\section*{What happens to the cosine law of double diffraction when the mirror's reflectivity depends on angle?}

\subsection*{Question}

I model an EUV mask as a thin, weak grating with transmission coefficients $F_m$, held at height $d$ above a mirror of constant amplitude reflectivity $r$. Light can be diffracted on the way down or on the way up. Adding the two paths, I get for the first reflected order
\begin{equation}
A_1 = 2\,r\,F_0F_1\cos[(k_{z1}-k_{z0})d]\;e^{i(k_{z1}+k_{z0})d},
\label{law}
\end{equation}
so the order should first vanish when $|k_{z1}-k_{z0}|\,d=\pi/2$.

My case is normal incidence at a wavelength of 13.5 nm, with a grating pitch of 64 nm on the mask and the grating 60 nm above a Ru/Si multilayer. Equation \eqref{law} puts the first null at a height of 150 nm. But a multilayer reflects from within its depth, and I have been told to replace it by an ``equivalent plane'', which should be shallower for my mirror than for a stack with weaker layers. Where exactly did I use the constancy of $r$, and how much changes if I give it up?

\subsection*{Answer}

You used it in one step: when you took a common factor $r$ out of the sum of the two paths. The two paths meet the mirror at different angles, so each should carry its own reflectivity.

The first correction has two parts. The change of the phase of $r$ with $k_z$ replaces $d$ by $d+s$, where $s$ is the depth of the equivalent plane. The change of the modulus of $r$ turns the null into a minimum that is not zero. For a model Ru/Si mirror, with the assumed parameters stated below, $s$ is 30.6 nm. The minimum moves from 150 nm to 119 nm, and at your height the squared amplitude of the order is 0.522 times the value from \eqref{law}.

\subsubsection*{Where the constant reflectivity enters}

Take the time factor $e^{-i\omega t}$, vacuum between grating and mirror, and the electric field parallel to the grating lines. Let $P$ be the pitch, $G=2\pi/P$ and $k=2\pi/\lambda$. At normal incidence, order $m$ has the vertical wave number
\begin{equation}
k_{zm}=\sqrt{k^2-m^2G^2}.
\end{equation}
The height $d$ runs from the grating plane to the top of the mirror. The amplitudes of the incident and outgoing waves are referred to the grating plane, and $r$ is referred to the top of the mirror.

The thin grating multiplies the field by $T(x)=\sum_m F_m e^{imGx}$ at each crossing, whatever the direction of the wave. It is assumed to reflect nothing itself, so there are no further round trips. After the first crossing, order $m$ has amplitude $F_m$. It travels down, is reflected with its own coefficient $r_m=r(k_{zm})$, and travels up. The second multiplication by $T(x)$ sends it into order 1 with the factor $F_{1-m}$. Hence
\begin{equation}
A_1=\sum_m F_{1-m}F_m\,r_m\,e^{2ik_{zm}d}.
\label{allpaths}
\end{equation}

For a weak grating, each $F_m$ with $m\neq0$ is of first order in the modulation. The terms $m=0$ and $m=1$ contain one such factor. All other terms contain two and are dropped. What remains is
\begin{equation}
A_1=F_0F_1\left(r_1e^{2ik_{z1}d}+r_0e^{2ik_{z0}d}\right).
\label{twopaths}
\end{equation}
Up to here nothing has been said about how $r$ varies. If you now set $r_0=r_1=r$, the sum of the two exponentials gives \eqref{law}. This is the step at issue.

\subsubsection*{The first correction}

Write $\Delta=k_{z1}-k_{z0}$. For any two nonzero reflectivities, taking out the geometric mean turns \eqref{twopaths} into
\begin{equation}
A_1=2\sqrt{r_0r_1}\,F_0F_1\,e^{i(k_{z1}+k_{z0})d}
\cos\!\left[\Delta d-\frac{i}{2}\ln\frac{r_1}{r_0}\right].
\label{general}
\end{equation}
Here $\ln r$ is followed continuously from $k_{z0}$ to $k_{z1}$, and $\sqrt{r_0r_1}$ means $\exp[(\ln r_0+\ln r_1)/2]$.

Now let $\ln r$ be smooth between the two wave numbers, and expand it about their mean $\bar k_z=(k_{z0}+k_{z1})/2$. Define the real numbers $a$ and $s$ by
\begin{equation}
\left.\frac{d\ln r}{dk_z}\right|_{\bar k_z}=a+2is .
\label{slope}
\end{equation}
In the difference $\ln r_1-\ln r_0$ the even terms of the expansion cancel, so it equals $(a+2is)\Delta$ up to terms of order $\Delta^3$. In the sum the odd terms cancel, so $\sqrt{r_0r_1}$ equals $\bar r=r(\bar k_z)$ up to a relative change of order $\Delta^2$. The corrected law is therefore
\begin{equation}
A_1\simeq 2\bar r\,F_0F_1\,e^{i(k_{z1}+k_{z0})d}
\cos\!\left[\Delta(d+s)-\frac{i}{2}a\Delta\right].
\label{corrected}
\end{equation}

If you want the correction as a single added term, expand the cosine to first order in $s$ and $a$:
\begin{equation}
\cos(\Delta d)\;\longrightarrow\;\cos(\Delta d)-\Delta\left(s-\frac{ia}{2}\right)\sin(\Delta d).
\label{linear}
\end{equation}

The meaning of $s$ follows from a simple case. A mirror of constant reflectivity $r_c$ buried at depth $s$ in vacuum has $r=r_c\,e^{2ik_zs}$ when referred to the surface. Its slope \eqref{slope} is $2is$, with $a=0$, and \eqref{corrected} becomes your law with the height measured down to the buried plane. So $s$ is the depth of the equivalent plane.

The part with $a$ acts differently. Since
\begin{equation}
\left|\cos(X-iY)\right|^2=\cos^2X+\sinh^2Y ,
\end{equation}
the order cannot vanish when $a\Delta\neq0$. The minimum lies where $|\Delta|(d+s)=\pi/2$, and the amplitude left there is $\sinh|a\Delta/2|$ in units of $2|\bar rF_0F_1|$. You can see the same thing in \eqref{twopaths}: two terms cancel at some real height only if $|r_0|=|r_1|$.

\subsubsection*{A model Ru/Si mirror}

To put a number on $s$, we need $r(k_z)$ for a multilayer. Take a semi-infinite stack of thin ruthenium sheets with spacing $\Lambda$, and treat the silicon between them as vacuum. A sheet is described by one complex length $p=-p_1+ip_2$, the integral of $\varepsilon-1$ across it. The assumed values are $\Lambda=$ 7 nm, $p_1=$ 0.45 nm and $p_2=$ 0.08 nm, where $p_2$ stands for all absorption in one period. The results below belong to this model.

With the depth $\zeta$ counted downward from the top sheet, the field obeys
\begin{equation}
\frac{d^2E}{d\zeta^2}+\left[k_z^2+k^2p\sum_{n=0}^{\infty}\delta(\zeta-n\Lambda)\right]E=0 .
\end{equation}
At a sheet $E$ is continuous and its slope jumps by $-k^2pE$. One sheet therefore reflects and transmits with
\begin{equation}
\rho=\frac{i\eta}{1-i\eta},\qquad \tau=1+\rho=\frac{1}{1-i\eta},\qquad \eta=\frac{k^2p}{2k_z}.
\end{equation}

Adding one more period on top of a semi-infinite stack leaves its reflectivity unchanged. With $\theta=k_z\Lambda$ this gives
\begin{equation}
r=\rho+\frac{\tau^2e^{2i\theta}r}{1-\rho\,e^{2i\theta}r}.
\end{equation}
Clear the denominator, use $\tau^2-\rho^2=1+2\rho$, and put $r=e^{-i\theta}q$. The result is
\begin{equation}
q+\frac1q=\frac{e^{-i\theta}-(1+2\rho)e^{i\theta}}{\rho}=-2C,\qquad
C=\cos\theta+\frac{\sin\theta}{\eta}.
\end{equation}

The two roots are $-e^{\pm i\arccos C}$, and their product is 1. An absorbing stack needs the root with $|q|<1$. For both of your orders $\operatorname{Im}C>0$, so the principal value of $\arccos C$ has a negative imaginary part, and the root we need is
\begin{equation}
r=-e^{-i(\theta+\arccos C)} .
\label{stack}
\end{equation}
Differentiating its logarithm gives
\begin{equation}
a+2is=i\left[\frac{1}{\sqrt{1-C^2}}\frac{dC}{dk_z}-\Lambda\right],
\label{stackslope}
\end{equation}
\begin{equation}
\frac{dC}{dk_z}=-\Lambda\sin\theta+\frac{1}{\eta}\left(\frac{\sin\theta}{k_z}+\Lambda\cos\theta\right),
\end{equation}
where the term with $1/k_z$ comes from the dependence of $\eta$ on $k_z$.

\subsubsection*{Why stronger sheets give a shallower plane}

Drop the absorption for a moment, so that $\eta=-h$ with $h>0$, and choose the period such that $C=0$ at $\bar k_z$. This requires $\tan\theta=h$, and the first Bragg order above $\theta=\pi$ has $\theta=\pi+\arctan h$. Equation \eqref{stackslope} then gives $a=0$ and
\begin{equation}
s_c=\frac{1}{2\bar k_z}\left[(\pi+\arctan h)\left(\frac{\sqrt{1+h^2}}{h}-1\right)+\frac{1}{\sqrt{1+h^2}}\right].
\label{centre}
\end{equation}
For small $h$ the leading term is $\pi/(2\bar k_zh)$: the stronger each sheet, the fewer sheets share the reflection and the nearer the plane lies to the surface.

With your geometry and the assumed $p_1$, \eqref{centre} gives 31.1 nm. A stack with half the sheet strength, its period adjusted to keep $C=0$, gives 63.2 nm. In your sense, then, the model with the stronger sheets has the shallower equivalent plane. The correction to the null position is smaller by the same difference in depth, but it does not disappear.

\subsubsection*{How large the correction is in your case}

Now restore the absorption and the stated period. Your two orders have $\Delta=$ −0.0105 nm$^{-1}$. The model mirror reflects a fraction 0.683 of the power in the undiffracted wave and 0.840 in the first order, so its reflectivity is not constant even in modulus. Evaluating \eqref{stackslope} at the mean wave number gives $s=$ 30.6 nm and $a=$ −9.46 nm.

The table compares three calculations. ``Constant $r$'' is \eqref{law} with $r=\bar r$. ``First correction'' is \eqref{corrected}. ``Separate $r_0$, $r_1$'' puts the two values from \eqref{stack} into \eqref{twopaths} without expanding. Amplitudes are in units of $2|\bar rF_0F_1|$.

Height $d$ is varied in the plot of these three amplitudes, while the wavelength of 13.5 nm, the pitch of 64 nm and the model mirror are held fixed. The first correction and the calculation with separate reflectivities nearly coincide: both have their minimum closer to the mirror than the null for constant $r$, and neither falls to zero there.

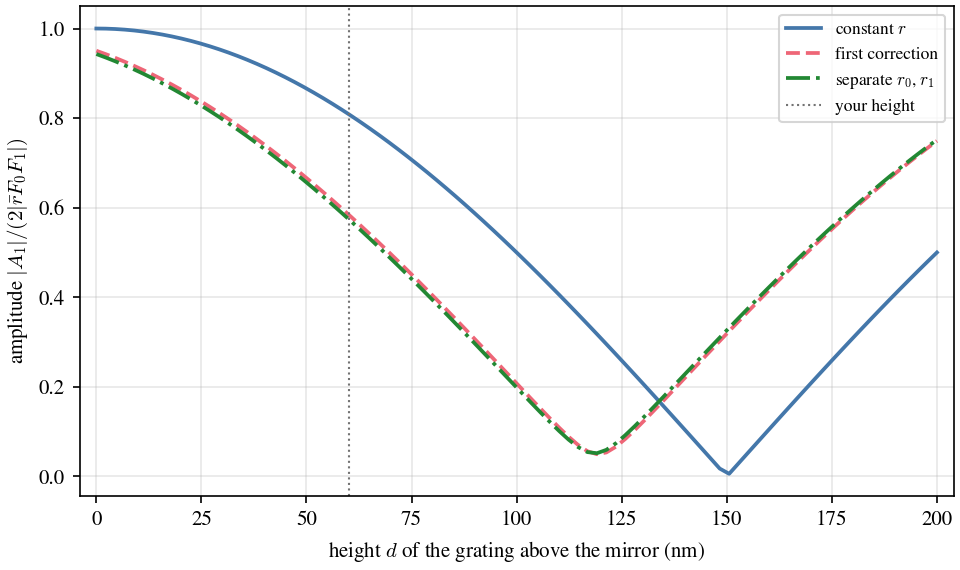

\begin{center}
\begin{tabular}{lccc}
\hline
 & Height of first & Amplitude at & Amplitude at\\
 & minimum (nm) & the minimum & your height\\
\hline
Constant $r$ & 150 & 0 & 0.809\\
First correction & 119 & 0.0495 & 0.585\\
Separate $r_0$, $r_1$ & 119 & 0.0515 & 0.575\\
\hline
\end{tabular}
\end{center}

Three things follow from these numbers.

\begin{itemize}
\item \textbf{The null moves.} The minimum comes closer to the mirror by $s$, which is 20.4 percent of the height you calculated. If you built the mask at the old null height, \eqref{corrected} would leave an amplitude of 0.319 there instead of zero.
\item \textbf{The order at your height is weaker.} The squared amplitude drops by the factor 0.522. The one-term form \eqref{linear} gives an amplitude of 0.621, against 0.585 when the phase shift stays inside the cosine. The difference comes from higher powers of $\Delta s$ and $\Delta a$, and $|\Delta|s$ is 0.320 here.
\item \textbf{The phase matters more than the modulus.} If you keep $s$ but set $a=0$, the amplitude at your height is 0.583, compared with 0.585 for both parts together. The part with $a$ shows up at the minimum, where the cosine no longer hides it.
\end{itemize}

The last row of the table also tests the expansion. At your height the first correction differs from the calculation with separate reflectivities by 1.8 percent in amplitude, and the two positions of the minimum differ by 0.88 nm.

\subsubsection*{What to use instead of your formula}

Keep the cosine, but measure the height to the equivalent plane. The condition for the first minimum is
\begin{equation}
|k_{z1}-k_{z0}|\,(d+s)=\frac{\pi}{2},\qquad
s=\frac12\left.\frac{d\arg r}{dk_z}\right|_{\bar k_z}.
\end{equation}
Take care not to count the depth twice: if your $d$ already ends at the equivalent plane, the phase slope is already included and $s$ must not be added again. In that case your cosine has the right argument, and the correction that remains at this order is the filling of the null by $a$.

The correction also has a limit that you can use to check a numerical code. If the incidence is tilted so that both orders leave at equal and opposite angles to the normal, then $k_{z1}=k_{z0}$. A laterally uniform, isotropic mirror gives both paths the same reflectivity, so $\Delta=0$, the cosine equals 1, and the depth of the equivalent plane drops out of $|A_1|$.